\section*{Steady electromigration segregation in a molten GeTe line cell}

\noindent\textbf{Lecturer.} A GeTe line cell of uniform cross-section is molten over a length $L=200$~nm at a uniform temperature $T=1000$~K. A steady voltage $U=0.2$~V lies across the melt. The anode end is at $x=0$ and the cathode end at $x=L$, so the field $E=U/L$ points along $+x$. Write $c(x,t)$ for the atom fraction of Ge, which leaves $1-c$ for Te. At $t=0$ the composition is uniform, with $c=c_0=1/2$.

We treat the cell as a model system with four premises. The melt is a single ideal liquid mixture at every composition, with a constant number $N$ of atoms per unit volume. Its ends are fixed and closed to atoms, although electrons pass through them. The field is uniform. Both species have the same constant diffusivity $D$, and each has a constant effective charge. The flux of Ge atoms is then $NJ$, where
\begin{equation}
J=-D\,\frac{\partial c}{\partial x}+\frac{DZeE}{k_BT}\,c(1-c).
\label{eq:flux}
\end{equation}
Here $e$ is the positive elementary charge, $k_B$ is Boltzmann's constant and $Z$ is the effective charge number of Ge minus that of Te. Take the assumed values $Z=+2$ and $D=5$~nm$^2$/ns. The results that rest on them, including the direction of segregation, belong to this model. There are four tasks.

\begin{enumerate}
\item[(a)] Derive the steady profile $c(x)$ for any mean composition $0<c_0<1$.
\item[(b)] Evaluate it for $c_0=1/2$. Find the width of the zone in which $c$ stays within $\delta=0.05$ of $1/2$, and the largest voltage for which the whole melt stays within that tolerance.
\item[(c)] Find the end compositions of a Te-rich melt with $c_0=0.4$ at the original voltage.
\item[(d)] For $c_0=1/2$ and the original voltage, find the difference between the end compositions after a pulse of length $t_p=50$~ns, and the time at which it reaches the fraction $f=0.95$ of its steady value.
\end{enumerate}

\subsection*{The flux and the steady profile}

\noindent\textbf{Student.} I object to Eq.~\eqref{eq:flux} already. A drift flux is a concentration times a velocity, so it should be proportional to $c$. Where does the factor $1-c$ come from?

\medskip\noindent\textbf{Lecturer.} It comes from the constant density. The effective charge number $Z_i$ is defined so that the field-induced force on an atom of species $i$ is $Z_ieE$. By the Einstein relation for an ideal mixture, that atom drifts through the surrounding liquid at $v_i=DZ_ieE/k_BT$. Allow the liquid itself a local velocity $w$ relative to the ends. The two fluxes, divided by $N$, are
\begin{equation}
\begin{aligned}
J_{\mathrm{Ge}}&=-D\,\frac{\partial c}{\partial x}+c\,(v_{\mathrm{Ge}}+w),\\
J_{\mathrm{Te}}&=+D\,\frac{\partial c}{\partial x}+(1-c)(v_{\mathrm{Te}}+w).
\end{aligned}
\label{eq:two}
\end{equation}
Because $N$ is constant, their sum is independent of $x$. It vanishes at the closed ends, so it vanishes everywhere, and therefore $w=-c\,v_{\mathrm{Ge}}-(1-c)\,v_{\mathrm{Te}}$. Put this into the first line. The drift term becomes $c(1-c)(v_{\mathrm{Ge}}-v_{\mathrm{Te}})$, which is the second term of Eq.~\eqref{eq:flux} with $Z=Z_{\mathrm{Ge}}-Z_{\mathrm{Te}}$. Every Ge atom that crosses a plane is balanced by a Te atom crossing the other way, and the drift flux vanishes if either species is absent.

\medskip\noindent\textbf{Student.} Then I would set the time derivative to zero. That makes $J$ a constant, but it does not make it zero. A current is still flowing through the cell.

\medskip\noindent\textbf{Lecturer.} The electrons carry that current through the ends, whereas $J$ counts atoms. Conservation of Ge and the closed ends give
\begin{equation}
\frac{\partial c}{\partial t}=-\frac{\partial J}{\partial x},
\qquad J(0,t)=J(L,t)=0.
\label{eq:cont}
\end{equation}
In a steady state the first relation makes $J$ constant, and the second sets the constant to zero. Define the reduced position and the reduced voltage
\begin{equation}
s=\frac{x}{L},\qquad u=\frac{ZeEL}{k_BT}=\frac{ZeU}{k_BT}.
\label{eq:u}
\end{equation}
Both are pure numbers, since $u$ is a ratio of two energies. With $J=0$ the diffusivity cancels from Eq.~\eqref{eq:flux}, and what remains is
\begin{equation}
\frac{dc}{ds}=u\,c(1-c).
\label{eq:ode}
\end{equation}

\medskip\noindent\textbf{Student.} You are about to divide by $c(1-c)$. What if the field strips all the Ge from one end, so that you divide by zero?

\medskip\noindent\textbf{Lecturer.} The right side of Eq.~\eqref{eq:ode} is a polynomial in $c$, so the uniqueness theorem for ordinary differential equations applies. The constants $c=0$ and $c=1$ are solutions. A solution that touches either value must therefore equal it everywhere, and then its mean cannot be $c_0$. Hence $0<c<1$ throughout, and we may divide. Since $1/[c(1-c)]=1/c+1/(1-c)$, integration gives
\begin{equation}
\ln\frac{c}{1-c}=\frac{ZeEx}{k_BT}+\ln K,
\qquad\text{or}\qquad
c(s)=\frac{Ke^{us}}{1+Ke^{us}}.
\label{eq:profile}
\end{equation}
The positive constant $K$ is the ratio of Ge to Te at the anode. When $e$ carries an exponent, it denotes the base of the natural logarithm.

\medskip\noindent\textbf{Student.} But both boundary conditions are used up. The flux vanishes at both ends for any $K$, so what is left to determine it?

\medskip\noindent\textbf{Lecturer.} The amount of Ge is left. Integrating Eq.~\eqref{eq:cont} over the melt shows that the mean of $c$ does not change with time, so the steady profile must have the mean $c_0$. In Eq.~\eqref{eq:profile} the numerator is the derivative of the denominator divided by $u$. Thus
\begin{equation}
c_0=\int_0^1 c\,ds=\frac{1}{u}\ln\frac{1+Ke^{u}}{1+K}.
\label{eq:mean}
\end{equation}
Exponentiating gives $1+Ke^u=e^{uc_0}(1+K)$. This is linear in $K$ and has the single solution
\begin{equation}
K=\frac{e^{uc_0}-1}{e^{u}-e^{uc_0}}.
\label{eq:K}
\end{equation}
For $u>0$ we have $1<e^{uc_0}<e^u$, so $K$ is positive, as required. As $u\to0$ it tends to $c_0/(1-c_0)$, which restores the uniform melt. Equations~\eqref{eq:profile} and \eqref{eq:K} answer part (a). Setting $s=0$ and $s=1$ gives the compositions at the anode and the cathode,
\begin{equation}
c_{\mathrm{a}}=\frac{e^{uc_0}-1}{e^{u}-1},
\qquad
c_{\mathrm{c}}=\frac{1-e^{-uc_0}}{1-e^{-u}}.
\label{eq:ends}
\end{equation}

\subsection*{The stoichiometric cell}

\noindent\textbf{Student.} For part (b), the field is $E=(0.2\ \mathrm{V})/(200\ \mathrm{nm})=1$~mV/nm and the thermal energy is $k_BT=86.2$~meV. The reduced voltage, and the length $\ell$ over which the ratio of Ge to Te grows by one natural-logarithm unit, are
\begin{equation}
\begin{aligned}
u&=\frac{ZeU}{k_BT}=\frac{400\ \mathrm{meV}}{86.2\ \mathrm{meV}}=4.64,\\
\ell&=\frac{k_BT}{ZeE}=\frac{86.2\ \mathrm{meV}}{2\ \mathrm{meV/nm}}=43.1\ \mathrm{nm}.
\end{aligned}
\label{eq:numbers}
\end{equation}
That length is shorter than the melt, so I cannot expand in small $u$. Does Eq.~\eqref{eq:K} simplify without an expansion?

\medskip\noindent\textbf{Lecturer.} It does for $c_0=1/2$. The denominator factors as $e^{u/2}(e^{u/2}-1)$, which leaves $K=e^{-u/2}=0.0982$. The profile and the end-to-end contrast $\Delta c=c_{\mathrm{c}}-c_{\mathrm{a}}$ become
\begin{equation}
c(x)=\frac12+\frac12\tanh\frac{x-L/2}{2\ell},
\qquad
\Delta c_\infty=\tanh\frac{u}{4}=0.821,
\label{eq:tanh}
\end{equation}
where the subscript $\infty$ marks the steady state. Along the cell the values are as follows.

\begin{center}
\begin{tabular}{cccc}
\hline
$x$ (nm) & $\ln[c/(1-c)]$ & Ge fraction $c$ & Te fraction $1-c$\\
\hline
0 & $-2.32$ & 0.089 & 0.911\\
50 & $-1.16$ & 0.239 & 0.761\\
100 & $0$ & 0.500 & 0.500\\
150 & $1.16$ & 0.761 & 0.239\\
200 & $2.32$ & 0.911 & 0.089\\
\hline
\end{tabular}
\end{center}

With the assumed positive $Z$, Ge collects at the cathode and Te at the anode. We can check the balance of fluxes at the centre, units included. The relative drift velocity is $v=DZeE/k_BT=D/\ell=0.116$~nm/ns, so the drift term there is $v/4=0.0290$~nm/ns. The slope of the profile is $1/(4\ell)$, so the diffusion term is $-D/(4\ell)=-0.0290$~nm/ns. The two cancel.

\medskip\noindent\textbf{Student.} I still expected a Boltzmann distribution. A constant force in a closed box gives a density proportional to $e^{us}$. Why should this melt be different?

\medskip\noindent\textbf{Lecturer.} Normalise your exponential to the mean $c_0$ and you have
\begin{equation}
c_{\mathrm{B}}(s)=c_0\,\frac{u\,e^{us}}{e^u-1}.
\label{eq:boltz}
\end{equation}
At our cathode this gives an atom fraction of 2.34, which exceeds one and is impossible. In Eq.~\eqref{eq:profile} the Boltzmann factor governs the ratio $c/(1-c)$, because the elementary move is an exchange of Ge for Te. Your formula is the dilute limit. As $c_0\to0$ at fixed $u$, Eq.~\eqref{eq:K} gives $K\simeq uc_0/(e^u-1)$, the denominator in Eq.~\eqref{eq:profile} tends to one, and Eq.~\eqref{eq:boltz} follows.

\medskip\noindent\textbf{Student.} Then how much of the cell is still close to the composition GeTe?

\medskip\noindent\textbf{Lecturer.} By Eq.~\eqref{eq:tanh}, the condition $|c-1/2|\le\delta$ means $|x-L/2|\le2\ell\,\mathrm{artanh}(2\delta)$. Provided this zone fits inside the melt, its width is
\begin{equation}
W=4\ell\,\mathrm{artanh}(2\delta)
=4\times43.1\ \mathrm{nm}\times0.1003
=17.3\ \mathrm{nm}.
\label{eq:width}
\end{equation}
That is 8.6 per cent of the molten length. The zone fills the melt when $W=L$. Substituting $\ell=k_BTL/(ZeU)$ gives the largest voltage that meets the tolerance in the steady state,
\begin{equation}
U_{\max}=\frac{4k_BT}{Ze}\,\mathrm{artanh}(2\delta)=17.3\ \mathrm{mV}.
\label{eq:umax}
\end{equation}
The applied voltage is 11.6 times this value. That completes part (b).

\medskip\noindent\textbf{Student.} The length has dropped out of Eq.~\eqref{eq:umax}. Surely a shorter melt gives the atoms less room to separate.

\medskip\noindent\textbf{Lecturer.} That depends on what you hold fixed. The end compositions are set by $c_0$ and $u$, and $u$ is the work $ZeU$ done in one exchange between the ends, divided by $k_BT$. Halve the length at fixed voltage and the field doubles, so the contrast remains 0.821. Halve it at fixed field and $u$ is halved, so the contrast falls to $\tanh(u/8)=0.523$, with $u$ still denoting the value in Eq.~\eqref{eq:numbers}.

\medskip\noindent\textbf{Student.} And if the resistivity depended on composition? The field would no longer be uniform once the melt had segregated.

\medskip\noindent\textbf{Lecturer.} Then the third premise would be dropped, and we can see which step uses it. The argument from Eq.~\eqref{eq:two} is local, so the zero-flux condition still reads $d\ln[c/(1-c)]/dx=ZeE(x)/k_BT$. The integral of $E(x)$ over the melt is $U$, and so
\begin{equation}
\frac{c_{\mathrm{c}}/(1-c_{\mathrm{c}})}{c_{\mathrm{a}}/(1-c_{\mathrm{a}})}=e^{u}=104
\label{eq:odds}
\end{equation}
for any field profile, as long as $Z$ and $T$ are uniform. The uniform field is what makes the logarithm linear in $x$. It therefore enters the shape of the profile and the conservation integral, Eq.~\eqref{eq:mean}.

\subsection*{The Te-rich cell}

\noindent\textbf{Student.} In the table the centre keeps its initial composition. For part (c) I would skip the integral and fix $K$ by putting $c=c_0$ at $x=L/2$.

\medskip\noindent\textbf{Lecturer.} Test that against conservation. Your rule gives $K=e^{-u/2}c_0/(1-c_0)=0.0655$ for $c_0=0.4$. Inserted in Eq.~\eqref{eq:mean}, it yields a mean Ge fraction of 0.429, so you have created 7.1 per cent more Ge than the cell contained. The rule worked for $c_0=1/2$ because $c-1/2$ is then odd about the centre, and the gain on one side equals the loss on the other. For the Te-rich melt, Eq.~\eqref{eq:K} gives
\begin{equation}
K=\frac{6.403-1}{103.7-6.403}=0.0555,
\label{eq:Krich}
\end{equation}
and Eq.~\eqref{eq:ends} gives $c_{\mathrm{a}}=0.0526$ and $c_{\mathrm{c}}=0.852$. The centre has $c=0.361$, which is below the mean.

Changing $K$ in Eq.~\eqref{eq:profile} shifts the curve along $x$ without changing its shape. The point where $c=1/2$ lies at $x=-\ell\ln K$, so it has moved from 100~nm to 125~nm. The smaller supply of Ge is accommodated by a shorter Ge-rich region.

The steady Ge fraction $c(x)$ is plotted for $c_0=1/2$ and $c_0=0.4$ at $U=0.2$~V, with $T=1000$~K and the assumed $Z=+2$. The two profiles are the same curve displaced by 25~nm, so the Te-rich melt still has a Ge majority beyond $x=125$~nm. For comparison, the nearly straight line is the stoichiometric melt at $U_{\max}=17.3$~mV, which departs from $1/2$ by $\delta=0.05$ only at its ends.

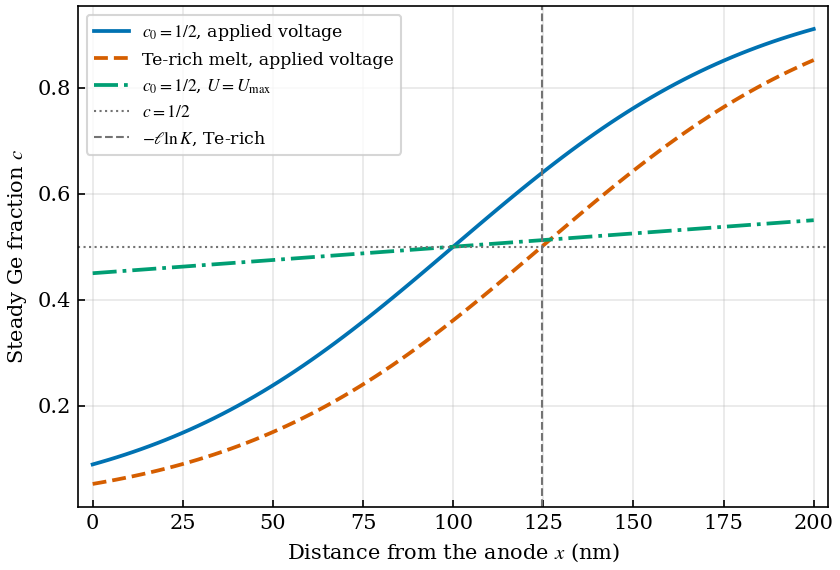

\subsection*{The time needed}

\noindent\textbf{Student.} All of this assumes that the melt reaches the steady state. The diffusivity has cancelled, so nothing so far says whether a pulse of 50~ns is long enough. And the equation for $c(x,t)$ is nonlinear, so I cannot just superpose decaying modes.

\medskip\noindent\textbf{Lecturer.} You can after a Cole--Hopf substitution. Introduce the reduced time $\theta=Dt/L^2$ and the accumulated Ge content $m(s,\theta)=\int_0^s c\,ds'$. Integrate Eq.~\eqref{eq:cont} from the anode, where the flux vanishes, to the position $s$:
\begin{equation}
\frac{\partial m}{\partial\theta}=\frac{\partial c}{\partial s}-u\,c(1-c).
\label{eq:m}
\end{equation}
Now define
\begin{equation}
\psi=\exp\!\left[u\left(m-\frac{s}{2}\right)\right],
\qquad\text{so that}\qquad
c=\frac12+\frac{1}{u\psi}\frac{\partial\psi}{\partial s}.
\label{eq:psi}
\end{equation}
Its derivatives are $\partial_\theta\psi=u\psi\,\partial_\theta m$ and $\partial_s^2\psi=\psi\,[u\,\partial_sc+u^2(c-1/2)^2]$. Since $(c-1/2)^2=1/4-c(1-c)$, Eq.~\eqref{eq:m} turns into
\begin{equation}
\frac{\partial\psi}{\partial\theta}=\frac{\partial^2\psi}{\partial s^2}-\frac{u^2}{4}\,\psi.
\label{eq:linear}
\end{equation}
This equation is linear, and we have made no expansion in $u$.

\medskip\noindent\textbf{Student.} The nonlinearity might just have moved into the boundary conditions.

\medskip\noindent\textbf{Lecturer.} Conservation prevents that. At the anode $m=0$, and at the cathode $m=c_0$ at all times. For $c_0=1/2$ this gives $\psi=1$ at both ends, and the uniform initial melt has $\psi=1$ everywhere. The steady solution with these end values is
\begin{equation}
\psi_\infty(s)=\frac{\cosh[u(s-1/2)/2]}{\cosh(u/4)},
\label{eq:psiinf}
\end{equation}
which returns Eq.~\eqref{eq:tanh} when inserted in Eq.~\eqref{eq:psi}. The difference $\psi-\psi_\infty$ vanishes at both ends, so it can be expanded in sines:
\begin{equation}
\psi=\psi_\infty+\sum_{n=1}^{\infty}b_n\sin(n\pi s)\,e^{-\lambda_n\theta},
\qquad
\lambda_n=n^2\pi^2+\frac{u^2}{4}.
\label{eq:modes}
\end{equation}
Every $\lambda_n$ is positive, so the melt does approach the steady profile. With $\lambda_1=15.3$, the longest time constant is
\begin{equation}
t_1=\frac{L^2}{D\lambda_1}
=\frac{(200\ \mathrm{nm})^2}{5\ \mathrm{nm^2/ns}\times15.26}
=524\ \mathrm{ns}.
\label{eq:t1}
\end{equation}
This is shorter than the zero-field value $L^2/(\pi^2D)=811$~ns, because the field adds $u^2/4$ to each reduced rate.

\medskip\noindent\textbf{Student.} The pulse is about a tenth of $t_1$, so I would guess that it produces about a tenth of the steady contrast.

\medskip\noindent\textbf{Lecturer.} That guess leaves out the faster modes, so we need their amplitudes. At $\theta=0$ the sine series must equal $g=1-\psi_\infty$. This function vanishes at both ends and obeys $-g''+(u^2/4)g=u^2/4$, where primes denote derivatives with respect to $s$. Multiply by $2\sin(n\pi s)$, integrate from 0 to 1, and integrate the first term by parts twice. The left side becomes $\lambda_nb_n$. The right side is $u^2/(n\pi)$ for odd $n$ and zero for even $n$. Hence $b_n=u^2/(n\pi\lambda_n)$ for odd $n$, and the even amplitudes vanish.

Because $\psi=1$ at the ends, Eq.~\eqref{eq:psi} makes the contrast equal to the difference between the end slopes of $\psi$, divided by $u$. For an odd mode the slope of $\sin(n\pi s)$ is $-n\pi$ at the cathode and $+n\pi$ at the anode. Therefore
\begin{equation}
\Delta c(t)=\tanh\frac{u}{4}
-2u\sum_{n\ \mathrm{odd}}\frac{\exp(-\lambda_nDt/L^2)}{\lambda_n}.
\label{eq:contrast}
\end{equation}
Each term of the sum is positive and decreases with time, so the contrast rises monotonically from zero, and its steady value is an upper bound.

For our pulse, $\theta=Dt_p/L^2=0.00625$, and the sum gives $\Delta c=0.205$. That is 25 per cent of the steady contrast, more than twice your guess. The odd modes keep $\psi$ symmetric about the centre, so the end compositions are $1/2\mp\Delta c/2$: 0.398 at the anode and 0.602 at the cathode. The pulse is too short to establish the steady profile, but it already takes both ends outside the tolerance $\delta$.

\medskip\noindent\textbf{Student.} For the last question I would keep the $n=1$ term and set it equal to $(1-f)\Delta c_\infty$. That gives
\begin{equation}
t_f=t_1\ln\frac{2u}{\lambda_1(1-f)\,\Delta c_\infty}
=524\ \mathrm{ns}\times2.70
=1.41\ \mu\mathrm{s}.
\label{eq:tf}
\end{equation}
But you have just objected to my dropping the faster modes.

\medskip\noindent\textbf{Lecturer.} At this later time they have decayed. Evaluate the terms with $n\ge3$ in Eq.~\eqref{eq:contrast} at $t_f$: together they amount to less than a millionth of the steady contrast. Your value therefore answers part (d).

\medskip\noindent\textbf{Student.} Both $Z$ and $D$ were assumed. Which of the answers would change if I chose them differently?

\medskip\noindent\textbf{Lecturer.} The diffusivity is absent from Eqs.~\eqref{eq:profile} and \eqref{eq:K}, so changing it leaves parts (a) to (c) as they are. At fixed $u$ it rescales the time axis, with $t_1$ and $t_f$ proportional to $L^2/D$. The charge number enters through $u=ZeU/k_BT$. Doubling $Z$ is therefore equivalent to doubling the voltage, and it halves $U_{\max}$. Reversing the sign of either $Z$ or $U$ turns Eq.~\eqref{eq:ode} into its mirror image under $s\to1-s$ and leaves the mean unchanged. The steady profile is then reflected about the centre, and the stoichiometric model cell has a Ge fraction of 0.911 at $x=0$ and 0.089 at $x=L$.